# Appendix: The hard wall in the interface contact sum rule

## A.1 Premises and statement of the rule

Electrons are bound to a planar interface at $z=0$, with the semiconductor at $z>0$. They are described in the effective-mass approximation with uncoupled valleys. SI units are used, $e>0$ is the elementary charge, and $\epsilon=\epsilon_r\epsilon_0$ is the uniform permittivity of the semiconductor.

Subband $i$ has an energy $E_i$, a mass $m_i$ for motion along $z$, and a real envelope $\psi_i(z)$ normalised to one over all $z$. Its areal density $N_i$ includes spin and valley degeneracy and the thermal occupation. The electron density is $n(z)=\sum_i N_i\psi_i^2$, and the sheet density is $N_s=\sum_i N_i$. Three premises define the problem.

1. **Hartree potential.** All electrons move in the potential energy $V(z)$ of the laterally averaged charge, with no image, exchange or correlation term. Energies are measured from $V(0)=0$.
2. **Distant depletion charge.** A fixed charge $-eN_d$ per unit area, with $N_d>0$, lies beyond the electrons, and the field vanishes behind it.
3. **Hard wall.** Every envelope vanishes for $z\le 0$.

For $z>0$, the Schrödinger equation and Gauss's law read

$$-\frac{\hbar^2}{2m_i}\psi_i''+V\psi_i=E_i\psi_i , \tag{A1}$$

$$V'(z)=\frac{e^2}{\epsilon}\left[N_d+Q(z)\right],\qquad Q(z)=\int_z^\infty n(z')\,dz' . \tag{A2}$$

Define the contact term of a subband and the contact sum by

$$C_i=\frac{\hbar^2}{2m_i}\,\psi_i'(0^+)^2,\qquad S=\sum_i N_iC_i ,$$

where the slope is taken on the semiconductor side. The sum rule states that under premises 1–3, for any occupations and hence any temperature, $S$ equals

$$S_\infty=\frac{e^2}{\epsilon}\,N_s\left(N_d+\frac{N_s}{2}\right). \tag{A3}$$

The label $\infty$ marks quantities for an infinitely high barrier. Below, premise 3 is dropped while premises 1 and 2 are kept, and the relative correction $\delta=S/S_\infty-1$ is found at fixed $N_s$ and $N_d$.

## A.2 Where the wall enters

Consider the function

$$G_i(z)=\frac{\hbar^2}{2m_i}\psi_i'^2+(E_i-V)\,\psi_i^2 .$$

In its derivative the terms proportional to $\psi_i'$ cancel by (A1), which leaves $G_i'=-V'\psi_i^2$. For a bound state $G_i$ vanishes at infinity, so integration over the semiconductor gives

$$C_i+E_i\,\psi_i(0)^2=\int_0^\infty V'\psi_i^2\,dz . \tag{A4}$$

Multiply by $N_i$ and sum over the subbands. The right side becomes $\int_0^\infty nV'\,dz$, the electrostatic force per unit area that presses the electrons in the semiconductor towards the interface. Since $n=-Q'$, equation (A2) turns the integrand into a total derivative:

$$nV'=-\frac{e^2}{\epsilon}\,\frac{d}{dz}\left(N_dQ+\frac{Q^2}{2}\right).$$

Let $N_+=Q(0)$ be the number of electrons per unit area on the semiconductor side. Then

$$S+\sum_i N_iE_i\,\psi_i(0)^2=\frac{e^2}{\epsilon}\,N_+\left(N_d+\frac{N_+}{2}\right). \tag{A5}$$

No boundary condition at $z=0$ has been used, and the $N_i$ have entered as arbitrary weights.

The hard wall now enters in two places. It sets $\psi_i(0)=0$, which removes the second term on the left. It also keeps all electrons in the semiconductor, so that $N_+=N_s$ on the right. These two substitutions turn (A5) into $S=S_\infty$ and prove the rule. A penetrable barrier undoes both, at different orders in its height.

## A.3 A barrier of finite height

Replace premise 3 by the following model. The half-space $z<0$ has a constant potential energy $U$ and a mass $m_b$ for motion along $z$. The in-plane masses are the same on both sides, so that the in-plane motion separates. The occupied subbands have $E_i<U$. At the interface, $\psi$ and $\psi'$ divided by the local mass are continuous, which are the BenDaniel–Duke conditions.

In the barrier the envelope is

$$\psi_i(z)=\psi_i(0)\,e^{\kappa_i z},\qquad \kappa_i=\frac{\sqrt{2m_b(U-E_i)}}{\hbar}.$$

The matching conditions give $\psi_i'(0^+)/m_i=\kappa_i\psi_i(0)/m_b$, or

$$\psi_i(0)=\ell_i\,\psi_i'(0^+),\qquad \ell_i=\frac{m_b}{m_i\kappa_i}. \tag{A6}$$

The tangent to the envelope on the semiconductor side therefore reaches zero at $z=-\ell_i$. Squaring (A6) expresses the interface amplitude through the contact term:

$$\psi_i(0)^2=\frac{m_b}{m_i}\,\frac{C_i}{U-E_i}. \tag{A7}$$

The boundary term in (A4) is then $E_i\psi_i(0)^2=\eta_iC_i$, with

$$\eta_i=\frac{m_b}{m_i}\,\frac{E_i}{U-E_i}=\frac{2m_iE_i}{\hbar^2}\,\ell_i^2 .$$

Integrating the exponential tails gives the areal density of electrons in the barrier:

$$N_b=\sum_i\frac{N_i\,\psi_i(0)^2}{2\kappa_i}=\sum_i\frac{m_b}{m_i}\,\frac{N_iC_i}{2\kappa_i(U-E_i)}. \tag{A8}$$

Inserting $N_+=N_s-N_b$ in (A5) yields

$$S-S_\infty=-\sum_i\eta_iN_iC_i-\frac{e^2}{\epsilon}\,N_b\left(N_d+N_s-\frac{N_b}{2}\right). \tag{A9}$$

This relation involves no expansion in the barrier height. By (A2) the potential energy is nowhere negative, so $E_i>0$ and $\eta_i>0$. Since also $N_b<N_s$, both terms on the right are negative. A finite barrier of this kind lowers the contact sum, whatever the occupations.

## A.4 The first correction

Let $U$ grow at fixed masses and densities, so that $E_i\ll U$ and $\eta_i\ll1$ for the occupied subbands. Then $\ell_i$ is of order $U^{-1/2}$, $\eta_i$ is of order $U^{-1}$, and $N_b$ is of order $U^{-3/2}$. The first term of (A9) leads, and in it $N_i$, $C_i$ and $E_i$ may be given their hard-wall values. The first correction is

$$\boxed{\;\delta_1=-\frac{m_b}{U}\sum_i w_i\,\frac{E_i^\infty}{m_i},\qquad w_i=\frac{N_i^\infty C_i^\infty}{S_\infty}\;} \tag{A10}$$

The weights $w_i$ add up to one by the sum rule itself. The boundary condition (A6) changes at first order in $\ell_i$, but the contact sum changes at second order, because $\eta_i\propto\ell_i^2$. Unlike $S_\infty$, the correction depends on how the electrons are shared among the subbands, and through this on the temperature.

With one occupied subband, of mass $m$ and hard-wall level $E^\infty$, the weight is one and

$$\delta_1=-\frac{m_b}{m}\,\frac{E^\infty}{U}. \tag{A11}$$

### The next order for one subband

Write $\kappa=\sqrt{2m_bU}/\hbar$ and $\ell=m_b/(m\kappa)$, and let $F_s=e(N_d+N_s)/\epsilon$ be the field at the hard wall. Translate the self-consistent hard-wall solution by $\ell$ towards the barrier, so that for $z>0$

$$\psi(z)=\psi^\infty(z+\ell),\qquad V(z)=V^\infty(z+\ell)-V^\infty(\ell).$$

This pair satisfies (A2), and it satisfies (A1) with $E=E^\infty-V^\infty(\ell)$. By (A1), the second derivative of $\psi^\infty$ vanishes at the wall together with $\psi^\infty$, so $\psi(0)/\psi'(0)=\ell+O(\ell^3)$. The charge removed from $z>0$ by the translation is also of order $\ell^3$. The translated pair thus solves the finite-barrier problem up to terms of order $U^{-3/2}$, and

$$E=E^\infty-eF_s\ell+O(U^{-3/2}). \tag{A12}$$

Using (A12) in $\eta$ and (A8) in the second term of (A9) gives

$$\delta=-\frac{m_b}{mU}\left[E^\infty-eF_s\ell+\frac{eF_s}{2\kappa}\right]+O(U^{-2}). \tag{A13}$$

The second term in the bracket comes from the lowering of the level, and the third from the charge in the barrier. They have opposite signs and cancel when $m_b=m/2$.

### The density at the interface

Combining (A7) with (A11) gives the electron density at the interface, which is zero for the hard wall:

$$n(0)=\frac{m_b}{m}\,\frac{S_\infty}{U}\left[1+\left(1-\frac{m_b}{m}\right)\frac{E^\infty}{U}+O(U^{-3/2})\right]. \tag{A14}$$

At leading order, $n(0)$ inherits the dependence of (A3) on $N_s$ and $N_d$. Its relative correction of order $1/U$ vanishes for equal masses.

## A.5 Size in an undoped silicon MOS device

### Parameters

Take $N_s$ = 3 × 10¹¹ cm$^{-2}$ and $T$ = 0.1 K. The dielectric constant of silicon is $\epsilon_r$ = 11.7, a compiled value for 300 K (Ioffe Institute), which is assumed to hold at $T$. The remaining inputs are assumed parameters of a model device, and the results below are those of this model.

- Two valleys have an assumed mass $m$ = 0.9 $m_e$ along $z$ and an assumed in-plane mass $m_t$ = 0.2 $m_e$, where $m_e$ is the free-electron mass. Four further valleys have the mass $m_t$ along $z$.
- The oxide has an assumed barrier height $U$ = 3 eV and an assumed mass $m_b$ = 0.5 $m_e$.
- The undoped substrate carries an assumed residual charge $N_d$ = 10¹⁰ cm$^{-2}$ beyond the electrons.

These values give $eF_s$ = 4.79 meV/nm and $S_\infty$ = 1190 Pa.

### The hard-wall level

Equation (A11) requires $E^\infty$. For one subband, (A1) and (A2) are the conditions for a minimum of the energy per electron,

$$W=\frac{\hbar^2}{2m}\int_0^\infty\psi'^2\,dz+\frac{e^2}{\epsilon}\left(N_d\langle z\rangle+\frac{N_s}{2}\,D\right),\qquad D=\int_0^\infty\left(\frac{Q}{N_s}\right)^2dz ,$$

where $\langle z\rangle$ is the mean distance from the wall. The level $E^\infty$ is the same expression with $N_sD$ in place of $N_sD/2$. A variational estimate follows from the normalised trial function

$$\psi=\frac{1}{\sqrt{14a}}\;u\left(1+\frac u2\right)e^{-u/2},\qquad u=\frac za ,$$

whose value and second derivative both vanish at the wall. Its kinetic energy is $(3/28)\,\hbar^2/(2ma^2)$, its mean distance is $\langle z\rangle=30a/7$, and $D=\gamma a$ with $\gamma$ = 3.086. Minimising $W$ gives

$$a^3=\frac{3}{28}\,\frac{\hbar^2\epsilon}{me^2\left(\tfrac{30}{7}N_d+\tfrac12\gamma N_s\right)},\qquad E^\infty\simeq\frac{3}{28}\,\frac{\hbar^2}{2ma^2}+\frac{e^2a}{\epsilon}\left(\tfrac{30}{7}N_d+\gamma N_s\right).$$

The result is $a$ = 1.05 nm, $\langle z\rangle$ = 4.50 nm and $E^\infty\simeq$ 19.9 meV.

The occupation of a single subband can be checked in the potential generated by this trial density. A finite-difference solution of (A1) in that potential reproduces the level to within one percent. It places the next level of the same valleys 4.3 meV higher, and the lowest level of the other four valleys 4.4 meV higher.

With two spin states and two valleys, the Fermi energy above the subband bottom is $E_F=\pi\hbar^2N_s/(2m_t)$ = 1.80 meV, while $k_BT$ = 0.0086 meV. The nearest excited level lies 290 times $k_BT$ above the Fermi level, so the one-subband formulas are used.

An upper bound on the level needs no trial function. By (A2), $V(z)\le eF_sz$, so $E^\infty$ cannot exceed the lowest level of the triangular well with field $F_s$:

$$E^\infty\le E_A=\zeta_1\left(\frac{\hbar^2e^2F_s^2}{2m}\right)^{1/3}. \tag{A15}$$

Here $-\zeta_1$ is the first zero of the Airy function $\mathrm{Ai}$, with $\zeta_1$ = 2.338, and $E_A$ = 23.2 meV.

### The correction

| Quantity | Expression | Value in the model |
|---|---|---|
| Decay length in the oxide | $1/\kappa$ | 0.159 nm |
| Extrapolation length | $\ell$ | 0.0885 nm |
| Lowering of the level | $eF_s\ell$ | 0.42 meV |
| Fraction of electrons in the oxide | $N_b/N_s\simeq m_bS_\infty/(2\kappa mUN_s)$ | 3.7 × 10⁻⁵ |
| Density at the interface | $n(0)\simeq m_bS_\infty/(mU)$ | 1.4 × 10¹⁵ cm$^{-3}$ |
| First correction | $\delta_1$ from (A11) | −0.37 % |
| Bound on its magnitude | $m_bE_A/(mU)$ | 0.43 % |

The two terms of order $U^{-3/2}$ in (A13) amount to 2.1 % and 1.9 % of $\delta_1$ in magnitude. The first of these figures is also the relative lowering of the level, so the finite barrier changes the level by a larger fraction than it changes the contact sum.

Compared with the relative lowering of the level, the correction $|\delta_1|$ to the contact sum is smaller and falls faster with the barrier height, as $U^{-1}$ against $U^{-1/2}$, while the fraction of electrons in the oxide is smaller still and falls as $U^{-3/2}$. The figure shows the leading term of each against $U$, with the variational $E^\infty$, at fixed $N_s$ = 3 × 10¹¹ cm$^{-2}$, $N_d$ = 10¹⁰ cm$^{-2}$, $m$ = 0.9 $m_e$ and $m_b$ = 0.5 $m_e$. The vertical line marks the model oxide at $U$ = 3 eV.

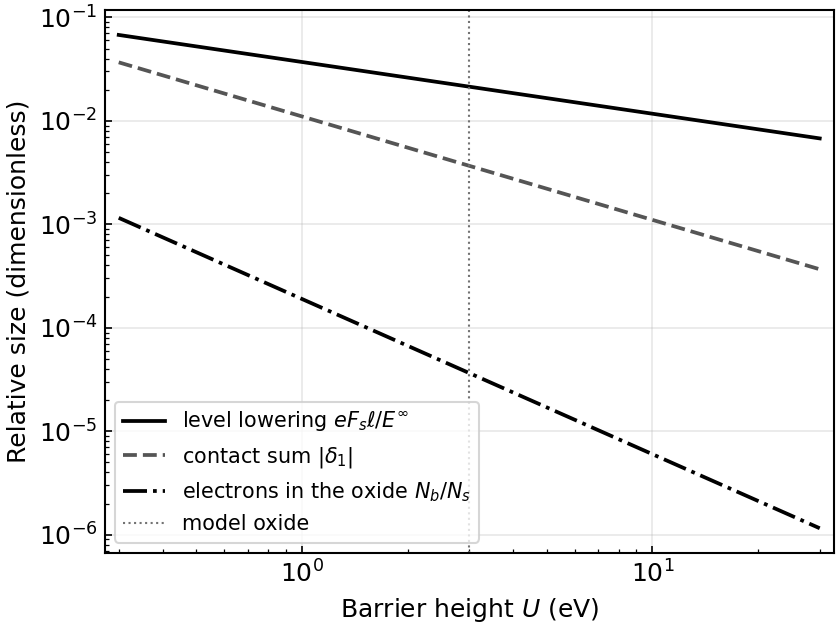

The expansion can be compared with a solution to all orders in $1/U$ in the limit $N_s\ll N_d$. There the well is triangular and the envelope in the semiconductor is a shifted Airy function. Keep the same $F_s$, masses and barrier, solve (A6) numerically for the level, and normalise the envelope over both regions. This gives $\delta$ = −0.4297 %, against $\delta_1$ = −0.4291 % from (A11) with $E^\infty=E_A$.

For the model device, replacing the hard wall by the oxide barrier lowers the contact sum by 0.37 % at leading order, or by 4.4 Pa out of 1190 Pa. With one subband occupied and premises 1 and 2 in force, the bound (A15) keeps this first correction below half a percent, independently of the trial function.